Dear colleague,

The emf of your cell, lithium | solid electrolyte | lithium, depends on two pressures. If both electrodes are pressed equally, the emf stays zero. If one alone carries an extra 50 MPa, that electrode becomes the negative terminal, by an amount set by the molar volume of the metal. I derive this from a relation that also gives the usual pressure coefficient of a cell under uniform pressure,

$$\left(\frac{\partial E}{\partial P}\right)_{T,\xi}=-\frac{\Delta_r V}{nF}.$$

## 1. Premises and conventions

The emf $E$ is the potential of the right terminal minus that of the left terminal at zero current. Both terminals are of the same metal and have the same temperature and pressure. The cell reaction is written so that reduction takes place on the right. When its extent grows by $d\xi$, an amount $n\,d\xi$ of electrons passes through the outer circuit from left to right. $F$ is the Faraday constant, $R$ the gas constant, and $\Delta_r$ means a derivative with respect to $\xi$ at fixed temperature and pressure.

I use these premises:

1. The whole cell has one temperature $T$.
2. The electrolyte conducts no electrons, and no reaction runs without current. Charge and extent are then tied together as stated.
3. The cell can be run reversibly in either direction against an outer source whose voltage balances $E$.
4. Mechanical work enters through frictionless pistons. Piston $k$ exerts the pressure $P_k$ and bounds a volume $V_k$, so the work done on the cell is $-P_k\,dV_k$. All other walls are rigid.
5. The state of the cell is fixed by $T$, the pressures $P_k$ and $\xi$, and its thermodynamic potential is twice continuously differentiable in them.

## 2. One relation for every piston

During a step $d\xi$, positive charge $nF\,d\xi$ moves through the outer circuit from the right terminal to the left one. It falls through the potential difference $E$, so the cell delivers the electrical work $nFE\,d\xi$. The heat taken up in a reversible step is $T\,dS$. The first law therefore reads

$$dU=T\,dS-\sum_k P_k\,dV_k-nFE\,d\xi. \tag{1}$$

The controlled quantities are $T$ and the pressures, so I change variables by defining

$$Y=U-TS+\sum_k P_kV_k. \tag{2}$$

Differentiating (2) and inserting (1), the terms $T\,dS$ and $P_k\,dV_k$ cancel:

$$dY=-S\,dT+\sum_k V_k\,dP_k-nFE\,d\xi. \tag{3}$$

The coefficients in (3) are the first derivatives of $Y$:

$$\frac{\partial Y}{\partial P_k}=V_k,\qquad \frac{\partial Y}{\partial \xi}=-nFE. \tag{4}$$

By premise 5 the mixed second derivatives agree. Differentiating the first relation by $\xi$ and the second by $P_k$ gives

$$\boxed{\left(\frac{\partial E}{\partial P_k}\right)_{T,\,P_{j\ne k},\,\xi}=-\frac{1}{nF}\left(\frac{\partial V_k}{\partial \xi}\right)_{T,\,P}} \tag{5}$$

On the right, all pressures are held fixed. The response of the emf to one piston is thus set by the volume that the reaction adds behind that same piston.

## 3. Uniform pressure

Now let every piston exert the same pressure $P$. A change $dP$ changes every $P_k$ by $dP$, so the chain rule adds the contributions (5):

$$\left(\frac{\partial E}{\partial P}\right)_{T,\xi}=-\frac{1}{nF}\sum_k\frac{\partial V_k}{\partial\xi}=-\frac{1}{nF}\left(\frac{\partial V}{\partial\xi}\right)_{T,P}. \tag{6}$$

Here $V=\sum_k V_k$ is the total volume. At fixed $T$ and $P$ it depends on the amounts $n_i$ of the species, and the reaction changes them by $dn_i=\nu_i\,d\xi$, with $\nu_i$ positive for products and negative for reactants. With the partial molar volumes $\bar V_i=(\partial V/\partial n_i)_{T,P,n_j}$,

$$\left(\frac{\partial V}{\partial\xi}\right)_{T,P}=\sum_i\nu_i\bar V_i=\Delta_rV. \tag{7}$$

Equations (6) and (7) give the coefficient stated at the beginning. A reaction that expands the cell has an emf that falls with pressure.

## 4. A cell with a gas: hydrogen and silver chloride

The cell H$_2$ | HCl(aq) | AgCl | Ag shows how the coefficient is integrated when one species is a gas. Its reaction, with $n=1$, is

$$\tfrac12\,\mathrm{H_2(g)}+\mathrm{AgCl(s)}\rightarrow\mathrm{Ag(s)}+\mathrm{HCl(aq)}.$$

I take the gas to be pure hydrogen at the total pressure $P$, the solids to be pure, and the composition of the solution to be fixed. The reaction volume then splits into a condensed part and a gas part:

$$\Delta_rV=\Delta V_{\rm cond}-\tfrac12V_{\mathrm{H_2}},\qquad \Delta V_{\rm cond}=V_{\mathrm{Ag}}+\bar V_{\mathrm{HCl}}-V_{\mathrm{AgCl}}. \tag{8}$$

For the pure gas at fixed temperature, $d\mu=V_{\mathrm{H_2}}\,dP$. The fugacity $f$ is defined by $d\mu=RT\,d\ln f$ at fixed temperature, together with $f/P\to1$ as $P\to0$. Equating the two forms of $d\mu$ and integrating from $P_0$ to $P$ gives

$$\int_{P_0}^{P}V_{\mathrm{H_2}}\,dP'=RT\ln\frac{f(P)}{f(P_0)}. \tag{9}$$

I further take $\Delta V_{\rm cond}$ to be constant between $P_0$ and $P$. Inserting (8) into the uniform-pressure coefficient and integrating with (9),

$$E(P)-E(P_0)=\frac{RT}{2F}\ln\frac{f(P)}{f(P_0)}-\frac{\Delta V_{\rm cond}\,(P-P_0)}{F}. \tag{10}$$

The gas is a reactant, so its term has a positive sign. The factor $\tfrac12$ is its stoichiometric number per electron.

A model gas makes the fugacity explicit. Let $V_{\mathrm{H_2}}=RT/P+b$ with constant $b$. Subtracting $d\mu=RT\,d\ln P$, which holds for the ideal part, leaves $RT\,d\ln(f/P)=b\,dP$. Integration from zero pressure, where $f/P\to1$, gives

$$f(P)=P\,e^{bP/RT}. \tag{11}$$

With (11), the gas term of (10) becomes $(RT/2F)\ln(P/P_0)+b(P-P_0)/2F$. This is the integral of $V_{\mathrm{H_2}}/2F$, as it must be.

## 5. Your cell: two pistons

In your cell the two electrodes have separate pressures, so (5) is needed before its terms are summed. Picture the electrolyte as a disc clamped in a rigid frame. Lithium fills a chamber on either side, and each chamber is closed by its own piston. The frame takes up the difference between the two loads.

Four further premises describe this arrangement:

1. The metal in each chamber is pure and under hydrostatic pressure, $P_L$ on the left and $P_R$ on the right. It does not leak or enter the electrolyte as metal.
2. The electrolyte responds elastically to the two pressures, and Li$^+$ is its sole mobile species.
3. At fixed pressures, passing charge leaves the electrolyte and its interfaces in the same state. For each ion that enters on one side, one leaves on the other.
4. The leads store no lithium, and their state does not depend on $\xi$.

The reaction, again with $n=1$, transfers metal from left to right:

$$\mathrm{Li}(P_L)\rightarrow\mathrm{Li}(P_R). \tag{12}$$

Let $V_m(P)$ be the molar volume of the metal. If the chambers hold the amounts $n_L$ and $n_R$ at $\xi=0$, the volumes bounded by the pistons are

$$V_L=(n_L-\xi)V_m(P_L)+v_L,\qquad V_R=(n_R+\xi)V_m(P_R)+v_R. \tag{13}$$

The terms $v_L$ and $v_R$ describe the bending and compression of the electrolyte. They depend on the pressures, but by premise 3 of this section they do not depend on $\xi$. Hence they drop out when (13) is differentiated by $\xi$, and (5) gives

$$\frac{\partial E}{\partial P_R}=-\frac{V_m(P_R)}{F},\qquad \frac{\partial E}{\partial P_L}=+\frac{V_m(P_L)}{F}. \tag{14}$$

To integrate (14) I need one point where $E$ is known. The chemical potential $\mu(P)$ of the pure metal is its molar Gibbs energy, so the potential (2) of the cell is

$$Y=(n_L-\xi)\,\mu(P_L)+(n_R+\xi)\,\mu(P_R)+y(P_L,P_R), \tag{15}$$

where $y$ belongs to the electrolyte and the leads and does not depend on $\xi$. The second relation in (4) gives

$$E=-\frac{\mu(P_R)-\mu(P_L)}{F}. \tag{16}$$

At $P_L=P_R$ the two chemical potentials are equal and $E=0$. Since $d\mu=V_m\,dP$ at fixed temperature, (16) becomes

$$\boxed{E=-\frac1F\int_{P_L}^{P_R}V_m(P)\,dP} \tag{17}$$

Differentiating (17) by either limit returns (14).

Under uniform pressure the two coefficients in (14) cancel, in agreement with (6), because reaction (12) then has $\Delta_rV=0$. Your signal therefore comes from the pressure difference. It cannot be obtained by putting the reaction volume at one common pressure into (6).

## 6. The same result from the interfaces

A second route shows why no ionic volume of the electrolyte appears. Let $\tilde\mu$ denote an electrochemical potential per mole. At each interface the exchange $\mathrm{Li}\rightleftharpoons\mathrm{Li^+}+\mathrm{e^-}$ is at equilibrium, with the ion in the electrolyte and the electron in the metal:

$$\mu(P_L)=\tilde\mu_{\mathrm{Li^+}}^{L}+\tilde\mu_{e}^{L},\qquad \mu(P_R)=\tilde\mu_{\mathrm{Li^+}}^{R}+\tilde\mu_{e}^{R}. \tag{18}$$

At zero current the mobile ions are in equilibrium throughout the electrolyte. Their electrochemical potential, with every contribution of local stress included, is therefore uniform:

$$\tilde\mu_{\mathrm{Li^+}}^{L}=\tilde\mu_{\mathrm{Li^+}}^{R}. \tag{19}$$

A stress gradient in the electrolyte may shift the chemical part of $\tilde\mu_{\mathrm{Li^+}}$. The electrical part then shifts by the opposite amount. Subtracting the equations in (18) and using (19),

$$\tilde\mu_e^{R}-\tilde\mu_e^{L}=\mu(P_R)-\mu(P_L). \tag{20}$$

Electrons are in equilibrium between each electrode and its terminal. The terminals are alike, so the chemical parts of their electron potentials cancel, and the left side of (20) equals $-FE$. This is (16) again.

## 7. Energy balance and sign

Let the right electrode be the pressed one, $P_R>P_L$. As $V_m$ is positive, (17) gives $E<0$, and the pressed electrode is the negative terminal. If the terminals are joined through a resistor, electrons flow through it from right to left. Lithium is oxidised at the pressed electrode and deposited at the other one.

The work can be followed directly. Move one mole reversibly from right to left at fixed pressures. The right piston does the work $P_RV_m(P_R)$ on the cell, and the cell does the work $P_LV_m(P_L)$ on the left piston. With the molar Helmholtz energy $A_m$ of the metal, the electrical work delivered is

$$w_{\rm el}=P_RV_m(P_R)-P_LV_m(P_L)+A_m(P_R)-A_m(P_L). \tag{21}$$

At fixed temperature $dA_m=-P\,dV_m$. Integration by parts turns (21) into

$$w_{\rm el}=\int_{P_L}^{P_R}V_m\,dP=-FE. \tag{22}$$

The source of the electrical energy is thus the piston work together with the elastic free energy released by the metal.

## 8. Compressible metal

For the illustration, write $P_L=P_0$, $P_R=P_0+\Delta P$ and $V_0=V_m(P_0)$. Let the isothermal bulk modulus $K=-V_m(\partial P/\partial V_m)_T$ be constant. Separating variables gives

$$V_m(P)=V_0\,e^{-(P-P_0)/K}, \tag{23}$$

and inserting this into (17) gives

$$E=-\frac{V_0K}{F}\left(1-e^{-\Delta P/K}\right). \tag{24}$$

Expanding the exponential to second order,

$$E\simeq-\frac{V_0\,\Delta P}{F}\left(1-\frac{\Delta P}{2K}\right). \tag{25}$$

The first factor is the result for an incompressible metal, to which (24) tends as $K\to\infty$. For $\Delta P>0$, compression reduces the magnitude of the emf, because $V_m$ is then smaller than $V_0$ throughout the pressed interval.

## 9. Numerical illustration

The right electrode carries $\Delta P$ = 50 MPa above the pressure of the left one. For the model metal I use an assumed molar volume $V_0$ = 13 cm³/mol and an assumed bulk modulus $K$ = 10 GPa. The numbers below belong to this model.

The coefficient of the pressed electrode at $P_0$ is

$$\frac{\partial E}{\partial P_R}=-\frac{V_0}{F},$$

which equals −0.135 mV/MPa. For an incompressible metal, the full load gives $-V_0\Delta P/F$ = −6.737 mV. The corresponding electrical work is $V_0\Delta P$ = 650 J per mole of metal moved from the pressed side to the other.

With compression included, (24) gives

$$E=-\frac{V_0K}{F}\left(1-e^{-\Delta P/K}\right),$$

or **−6.720 mV**. Compression changes the emf by 0.0168 mV. Moving the load to the left electrode reverses the sign of $E$, and applying it to both electrodes brings $E$ back to zero.

The plot below shows the emf of the model cell against the extra pressure $\Delta P$ above $P_0$ for these three ways of loading, with $V_0$ = 13 cm³/mol and $K$ = 10 GPa held fixed. Pressing one electrode alone gives an emf that grows almost linearly with the load, negative for the right electrode and equally large but positive for the left. With both pressed equally, it stays at zero for every load.

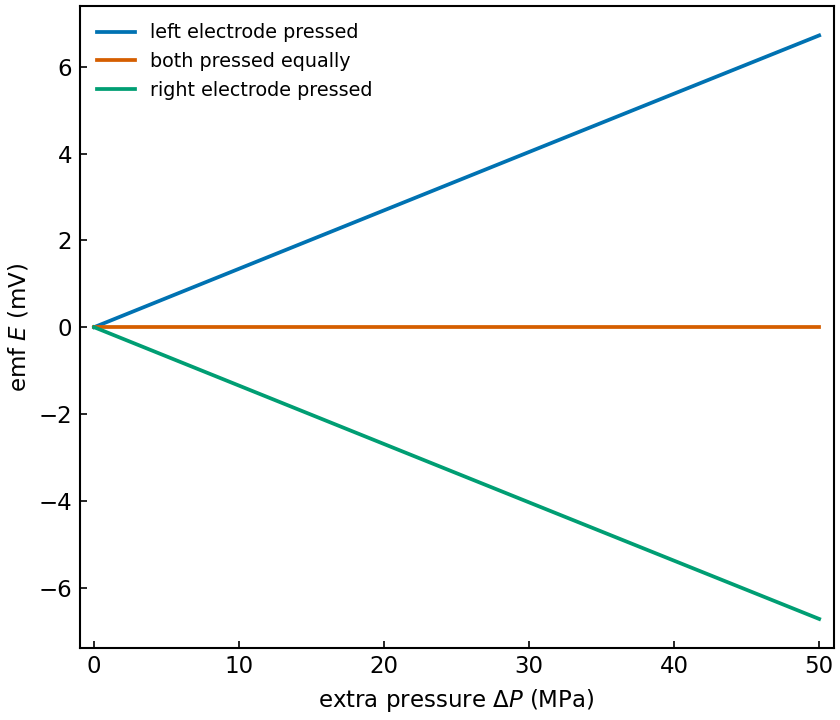

